The width-step rule for interface electromigration

1. Premises and conventions

A metal strap consists of a long segment 1 of width w₁ joined to a long segment 2 of width w₂. An electric current drives atoms along the interfaces that bound the metal. If the number of atoms that reach the junction per unit time differs from the number that leave it, metal collects there or is withdrawn. We derive this difference path by path, find where in the junction it arises, and calculate the stress or the void growth that it produces.

The x axis runs along the strap, y across its width and z upward. Electrons flow toward +x, from segment 1 into segment 2, and I > 0 is the magnitude of the current. The vector j is the conventional current density with its sign reversed, so that it points along the electron flow. The elementary charge e is positive, k_B is Boltzmann's constant, and stress is positive in tension. The premises are these.

P1. Geometry. The metal has a flat bottom at z = 0, a flat top at z = h and two vertical sidewalls. Its width tends to w₁ on one side and to w₂ on the other. The transition between the segments has a smooth outline of otherwise arbitrary shape.

P2. Conduction. The current is steady and flows entirely in the metal, which obeys Ohm's law with one scalar resistivity ρ. The temperature T is uniform.

P3. Paths. Atoms move along the interface with the top cap (index c), along the bottom interface (b), along the two sidewalls (s) and through the interior (v). Each interface p is a layer of thickness δ_p, small compared with the height and the widths, with a diffusivity D_p that is isotropic in its plane and the same throughout the strap. The interior is a homogeneous, isotropic medium of diffusivity D_v. On every path the number density of atoms is 1/Ω, where Ω is the atomic volume. No atoms pass into the surrounding material.

P4. Forces. An atom on path p feels the electromigration force Z_p eρj. The effective valence Z_p is constant along the path and is taken positive, so that the force points along the electron flow. The chemical potential of an atom is μ₀ − Ωσ, with μ₀ constant; σ is the normal stress on the interface or, in the interior, the mean normal stress. The drift velocity is linear in the force, with the Einstein mobility D_p/(k_BT).

P5. Initial state. The metal is free of stress when the current is switched on, and j is calculated for the initial shape.

2. The atom flux and the current field

By P4 the force on an atom is the electromigration force plus the negative gradient of the chemical potential:

F_p = Z_p eρj + Ω∇σ.   (1)

The second term drives atoms toward higher tension. The drift velocity is D_p F_p/(k_BT). An interface holds δ_p/Ω atoms per unit area, so the number of atoms that cross unit length of a line drawn in the interface, per unit time, is

q_p = K_p j + [δ_p D_p/(k_BT)] ∇σ,   (2)

K_p = δ_p D_p Z_p eρ/(Ω k_BT).   (3)

In (2) the gradient is taken within the interface. The vector j needs no projection, because by P2 no current crosses the boundary and j is already tangent to it. For the interior the same argument gives a flux per unit area K_v j + [D_v/(k_BT)]∇σ, where K_v = D_v Z_v eρ/(Ω k_BT). By P2, P3 and P4 each of the four coefficients K is a constant.

We call the term proportional to j the wind flux. By P5 it is the whole flux at the first instant, and at fixed current it keeps its value afterward. Sections 3 to 6 deal with the wind flux, and Section 7 restores the stress term.

Let φ be the electric potential. With our sign convention Ohm's law reads j = ∇φ/ρ. Charge conservation and the insulating boundary require

∇·j = 0 in the metal,   n·j = 0 on its boundary,   (4)

where n is the normal to the boundary. Thus φ obeys Laplace's equation with vanishing normal derivative. A function φ(x, y) that solves this problem in the plan view of the strap also satisfies the conditions at the top and bottom, since its z derivative vanishes. The solution for a prescribed current is unique up to a constant, so this is the solution: j is horizontal and independent of z.

In a straight segment of width w, separation of variables gives φ as a term linear in x plus transverse modes whose amplitudes vary as exp(±mπx/w), with m = 1, 2, … . The modes that stay bounded die out with distance from the transition. Far from it the current density is therefore uniform over the section, with magnitude

j_i = I/(w_i h),   i = 1, 2.   (5)

3. Atom currents in a uniform segment

The atom current on a path is the number of atoms that it carries through a cross-section per unit time. For an interface it is the flux multiplied by the length of the line in which the interface cuts the section. We write U for the part of the atom current due to the wind flux.

The cap cuts the section in a line of length w. From (2) and (5),

U_c = w K_c I/(wh) = K_c I/h.   (6)

The width cancels: narrowing the line raises the flux in proportion to 1/w and shortens the line that carries it in proportion to w. The bottom interface has the same geometry and carries U_b = K_b I/h.

The two sidewalls cut the section in lines of total length 2h, so

U_s = 2h K_s I/(wh) = 2K_s I/w.   (7)

Here the height cancels and the width remains, since narrowing the line raises the flux without shortening the walls.

The interior has area wh and carries U_v = wh K_v I/(wh) = K_v I. The sum over all paths is

U(w) = (K_c + K_b) I/h + K_v I + 2K_s I/w.   (8)

4. The balance at the step

Enclose the transition between two cross-sections, one in each segment, far enough away for (5) to hold. Let S be the net number of atoms that the wind flux brings into this volume per unit time. Then S > 0 means accumulation and S < 0 means depletion; by the divergence theorem, S is minus the integrated divergence of the wind flux. By P3 atoms enter and leave through the two sections and nowhere else, so S = U(w₁) − U(w₂). The first two terms of (8) are the same in both segments and cancel, which leaves

S = 2K_s I (1/w₁ − 1/w₂).   (9)

This is the width-step rule. Under P1 to P5, at fixed current and height, transport along the cap is proportional to I/h and contributes nothing to the imbalance at a width step, however large its diffusivity. The same is true of the bottom interface and the interior. Transport along the sidewalls is proportional to 2I/w and leaves the imbalance (9).

When electrons pass from a wide segment into a narrow one, w₁ > w₂ and S is negative: the narrow line carries away more atoms than the wide one supplies. Reversing the current reverses every wind flux and turns the depletion into an accumulation at the same rate. If w₁ is increased at fixed I and w₂, the loss rate −S rises toward 2K_s I/w₂, the whole sidewall current of the narrow line. Splitting the step does not change the total. With an intermediate width w′ the two contributions are proportional to 1/w₁ − 1/w′ and 1/w′ − 1/w₂, and w′ drops out of their sum.

To compare the loss with the transport in the narrow line, define the width w* = 2K_s h/(K_c + K_b + K_v h). Equation (8) becomes U(w) = 2K_s I(1/w* + 1/w), which shows that the sidewalls carry half the atom current when w = w*. Dividing (9) by U(w₂) gives the fraction of the outgoing atoms that is not replaced:

−S/U(w₂) = (1 − w₂/w₁)/(1 + w₂/w*).   (10)

The cancellation on the cap rests on equal heights and equal coefficients in the two segments. Since the balance involves just the two distant sections, it also gives the result of changing these premises. If the heights are h₁ and h₂, equation (6) leaves a cap imbalance K_c I(1/h₁ − 1/h₂). If the heights are equal but segment 2 has the resistivity (1 + ε)ρ, then by (3) every K in that segment is multiplied by 1 + ε, and the imbalance becomes

S_ε = U(w₁) − (1 + ε)U(w₂) = S − εU(w₂).   (11)

The cap now contributes −εK_c I/h. The added term equals the geometric term S when ε equals the fraction (10).

5. The local balance in the transition

A vanishing total would still allow the cap to lose atoms in one part of the transition and gain them in another, where the current density is not uniform. To settle this we calculate the local rate. The wind flux deposits atoms on unit area of the cap at a rate a_c equal to minus its divergence within the plane:

a_c = −K_c (∂j_x/∂x + ∂j_y/∂y) = −K_c ∇·j = 0.   (12)

The second equality uses j_z = 0 and the third uses (4). At the edge of the cap, j is parallel to the sidewall, so the wind flux carries no atoms over the edge. On the sidewall, j has no vertical component, so the wind flux there carries none toward the cap. The cap is thus balanced at every point, however strongly the current crowds. The same argument applies to the bottom interface, and in the interior ∇·(K_v j) = 0 follows directly from (4).

On a sidewall, let ℓ be the arc length along the outline, increasing from segment 1 to segment 2, and let j_w(ℓ) be the component of j in that direction. The deposition rate per unit area of wall is

a_s = −K_s dj_w/dℓ.   (13)

Charge conservation does not make this vanish. At the wall it equates dj_w/dℓ to minus the normal derivative of the normal component of j, and that derivative differs from zero where the streamlines approach the wall or recede from it.

A strip of wall of length dℓ has area h dℓ. Along each wall j_w runs from j₁ to j₂, so the two walls together gain atoms at the rate

2h ∫ a_s dℓ = −2hK_s (j₂ − j₁) = 2K_s I (1/w₁ − 1/w₂).   (14)

The integral has the same value on both walls even if the outline is not symmetric. Equation (14) reproduces (9) and places the entire imbalance on the sidewalls. The outline determines how the imbalance is distributed through (13), but it has no effect on the total.

6. A transition solved in closed form

For an explicit distribution we construct an outline by conformal mapping. Let ζ = x + iy, let χ = u + iψ range over the strip |ψ| ≤ π/2, and put

ζ = [w₁χ − (w₁ − w₂) ln(1 + exp χ)]/π,   (15)

dζ/dχ = (w₁ + w₂ exp χ)/[π(1 + exp χ)].   (16)

In the strip the real part of exp χ is not negative, so the real part of 1/(1 + exp χ) lies between 0 and 1. The derivative (16) equals [w₂ + (w₁ − w₂)/(1 + exp χ)]/π and therefore has a positive real part. By the Noshiro–Warschawski theorem, an analytic function with this property on a convex domain is one-to-one. As u → −∞ the map tends to ζ = w₁χ/π, and as u → +∞ it tends to ζ = w₂χ/π. The image of the strip is thus a strap whose width passes from w₁ to w₂.

Take φ = ρIu/(πh). This function is harmonic in x and y, being the real part of an analytic function of ζ. The lines of constant ψ are its streamlines, and they include the walls ψ = ±π/2, so (4) is satisfied. By the Cauchy–Riemann equations the current between two streamlines is I/π times their difference in ψ, which gives I for the whole strap. The magnitude of the current density is I/(πh|dζ/dχ|).

On the wall ψ = π/2 we have exp χ = iτ, where τ = exp u runs from 0 to ∞. Twice the imaginary part of (15) is the local width, and the modulus of (16) gives the current density at the wall:

w(τ) = w₁ − (2/π)(w₁ − w₂) arctan τ,   (17)

j_w(τ) = (I/h) √[(1 + τ²)/(w₁² + w₂²τ²)].   (18)

The limits of (18) are j₁ and j₂, as (14) requires. The derivative of the fraction under the root with respect to τ² is (w₁² − w₂²)/(w₁² + w₂²τ²)². For w₁ > w₂ it is positive, so by (13) every element of this wall loses atoms.

Integrating (13) up to a given point shows that the share of the loss upstream of it is (j_w − j₁)/(j₂ − j₁). This share is 1/2 where j_w = (j₁ + j₂)/2. With r = w₁/w₂, the condition reads (1 + τ²)/(r² + τ²) = (1 + r)²/(4r²). Solving for τ² and cancelling a common factor r − 1 gives the median point

τ_m = r √[(r + 3)/(3r + 1)].   (19)

Half of the loss occurs where the strap is narrower than w(τ_m).

7. Stress and void growth at the step

Two further premises turn the imbalance into a stress.

P6. The stress is uniform over each cross-section and is shared by all paths, which exchange atoms freely within the section. It varies along the strap over lengths large compared with the widths and with the transition. The transition is accordingly treated as a point x = 0 at which σ is continuous and which, as long as it contains no void, stores no atoms.

P7. Each slice of the strap is held at fixed dimensions by its surroundings. Atoms added to it produce an isotropic strain, which is taken up elastically by a metal of cubic symmetry with elastic constants C₁₁ and C₁₂.

Adding dN atoms per unit length to a section of area A_i = w_i h would expand a free slice by the volume fraction Ω dN/A_i, one third of it along each axis. By P7 the elastic strain is equal and opposite. Hooke's law for a cubic crystal then changes each normal stress by

dσ = −BΩ dN/A_i,   B = (C₁₁ + 2C₁₂)/3.   (20)

Since strain and stress are both isotropic, this holds for any orientation of the crystal.

Summing the full flux (2) and its interior counterpart over the section gives the total atom current in segment i:

Q = U(w_i) + [M_i/(k_BT)] ∂σ/∂x,
M_i = w_i(δ_c D_c + δ_b D_b + hD_v) + 2hδ_s D_s.   (21)

Conservation of atoms requires ∂N/∂t = −∂Q/∂x. Within a segment U is constant, so (20) and (21) combine into a diffusion equation:

∂σ/∂t = κ_i ∂²σ/∂x²,   κ_i = BΩM_i/(A_i k_BT).   (22)

By P6 the current Q is continuous at the step. Equating (21) on the two sides, and writing σ′ for ∂σ/∂x, we obtain

M₂σ′(0+) − M₁σ′(0−) = k_BT [U(w₁) − U(w₂)] = k_BT S.   (23)

The electric current enters (22) and (23) through S alone. If the sidewalls are immobile, S = 0, and σ = 0 is the solution at all times for infinite segments or for ends held at zero stress. We now solve three cases with S ≠ 0.

(a) Infinite segments. The problem contains no fixed length, so we try

σ = C √t f(ξ),   ξ = |x|/[2√(κ_i t)],
f(ξ) = exp(−ξ²) − √π ξ erfc ξ,   (24)

with the same constant C on both sides. Differentiation gives f′ = −√π erfc ξ and f″ = 2 exp(−ξ²). Substituting (24) in (22) yields the condition f″ = 2(f − ξf′), which these derivatives satisfy. Since f(0) = 1, the stress is continuous at the step. Since f falls to zero at large ξ, the stress vanishes far away and at t = 0.

The slopes at the step are σ′(0+) = −C√π/(2√κ₂) and σ′(0−) = C√π/(2√κ₁). Insert them in (23) and use M_i/(k_BT) = A_i κ_i/(BΩ) from (22). The result is −C√π (A₁√κ₁ + A₂√κ₂)/(2BΩ) = S, so the stress at the step is

σ₀(t) = −2BΩS √t / [√π (A₁√κ₁ + A₂√κ₂)].   (25)

Depletion produces tension, which grows as √t. The integral of f from 0 to ∞ is √π/4, so the integral of A_i σ over both segments is −BΩSt. By (20) this is the value that corresponds to a gain of St atoms, which confirms that atoms are conserved.

Raising δ_c D_c leaves S unchanged and increases both κ₁ and κ₂. A faster cap therefore lowers the stress at the step at any given time, by spreading the same deficit over a greater length.

The same solution covers a line of width w₂ that begins at a barrier through which no atoms pass. There Q(0+) = 0, which is (23) with M₁ = 0 and with S replaced by −U(w₂). Equation (25), without its A₁ term, then gives the stress σ_end at the barrier, and

σ₀/σ_end = [−S/U(w₂)] · A₂√κ₂/(A₁√κ₁ + A₂√κ₂).   (26)

For w₁ > w₂ both factors are smaller than 1. The first expresses the partial resupply of atoms by the wide segment, and the second expresses the sharing of the deficit between the two segments.

(b) Finite segments with stress-free ends. Let the strap end at x = −L₁ and x = L₂ in reservoirs of atoms that hold σ = 0. The difference between the stress in this strap and (24) starts from zero and obeys (22) and (23) without the source S. At the ends it equals minus the values of (24), whose magnitudes grow with time. By the maximum principle for the diffusion equation, the difference is nowhere larger in magnitude than |σ₀| times the greater of the two numbers f(L_i/[2√(κ_i t)]). This bounds the error of using (25) for a finite strap.

In the steady state, (22) makes σ linear in each segment. If σ_ss is its value at the step, the slopes are σ_ss/L₁ and −σ_ss/L₂, and (23) gives

σ_ss = −k_BT S/(M₁/L₁ + M₂/L₂).   (27)

The total current Q is now the same everywhere. The imbalance S of the wind flux persists, and the stress-driven currents cancel it.

(c) A void at the step. Suppose that S < 0 and that the transition contains from the start a void whose surface holds σ = 0 and which leaves a conducting section open. With stress-free ends, σ = 0 then solves (22) in both segments. No stress-driven current arises, and the currents through the two distant sections keep the values (8). Each atom withdrawn adds Ω to the void volume V, so

dV/dt = −ΩS = 2ΩK_s I (1/w₂ − 1/w₁).   (28)

The void grows at a constant rate that is independent of the diffusivity of the cap.

8. Numerical illustration: a copper strap

A Cu strap joins a bus of width w₁ = 1 μm to a line of width w₂ = 100 nm. It carries I = 0.4 mA at T = 400 K, with the electrons flowing from the bus into the line.

The following are assumed parameters of the model: a height h = 200 nm, segment lengths L₁ = L₂ = 100 μm with stress-free ends, a resistivity ρ = 3 × 10⁻⁸ ohm m in both segments, and an atomic volume Ω = 0.012 nm³. For every interface we assume δ = 0.5 nm and Z = 5. The assumed diffusivities are D_c = 2 × 10⁻¹⁷ m²/s for the cap and D_s = D_b = 2 × 10⁻¹⁸ m²/s for the sidewalls and bottom, with D_v = 0. The elastic constants of Cu are the compiled room-temperature values listed by Blaschke, C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa, which we assume to apply at T. They give B = 136.9 GPa. The results below belong to this model.

From (5), the current density is 2.00 × 10⁵ A/cm² in the bus and 2.00 × 10⁶ A/cm² in the line. Equation (3) gives K_c = 0.00363 m/C and K_s = K_b = 3.63 × 10⁻⁴ m/C. The atom currents (6) to (8), in atoms per second, are:

Cap: 7.25 in the bus and 7.25 in the line.
Bottom: 0.725 in the bus and 0.725 in the line.
Sidewalls: 0.290 in the bus and 2.90 in the line.
Total: 8.27 in the bus and 10.88 in the line.

The cap carries more than half of the atom current in both segments and contributes nothing to the difference. By (9) the step loses −S = 2.61 atoms per second, all through the sidewall term. The crossover width is w* = 36.4 nm, and by (10) the loss is 24 percent of the atom current in the line. By (11), a resistivity higher by that same percentage in the line than in the bus would double the loss. For the outline (15), equations (17) and (19) place half of the loss in the part of the transition that is narrower than 188 nm.

The atom current rises as a segment narrows, and the whole rise comes from the sidewalls, as the plot of (8) against the width shows for I = 0.4 mA, h = 200 nm and T = 400 K. The cap and bottom together carry 7.98 atoms per second at every width, and the sidewall current crosses this level at w*. The two points mark the line and the bus, and the difference between their atom currents is the loss −S.

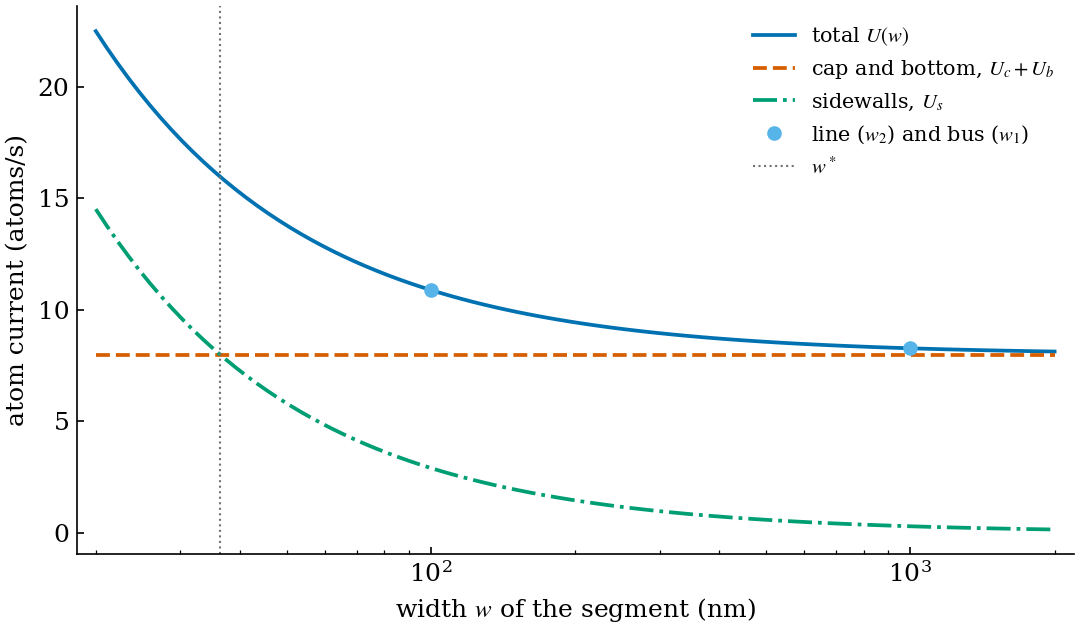

Without a void, (22) gives κ₁ = 1.70 × 10⁻¹⁷ m²/s and κ₂ = 2.23 × 10⁻¹⁷ m²/s. After t = 10⁷ s the lengths √(κ_i t) are 13.0 μm and 14.9 μm. Both exceed ten times the width of the bus, in keeping with P6. Equation (25) gives a tension σ₀ = 16.7 MPa at the step, and the bound of case (b) limits the effect of the finite lengths to a fraction 5.4 × 10⁻⁷ of this value. By (26), σ₀ is 2.47 percent of the stress that the same line would develop at a barrier in the same time. In the steady state (27) the tension at the step reaches 112 MPa.

With a void at the step, (28) gives instead a constant growth rate of 0.0313 nm³/s, so that in the same time t the void gains a volume of 3.13 × 10⁵ nm³.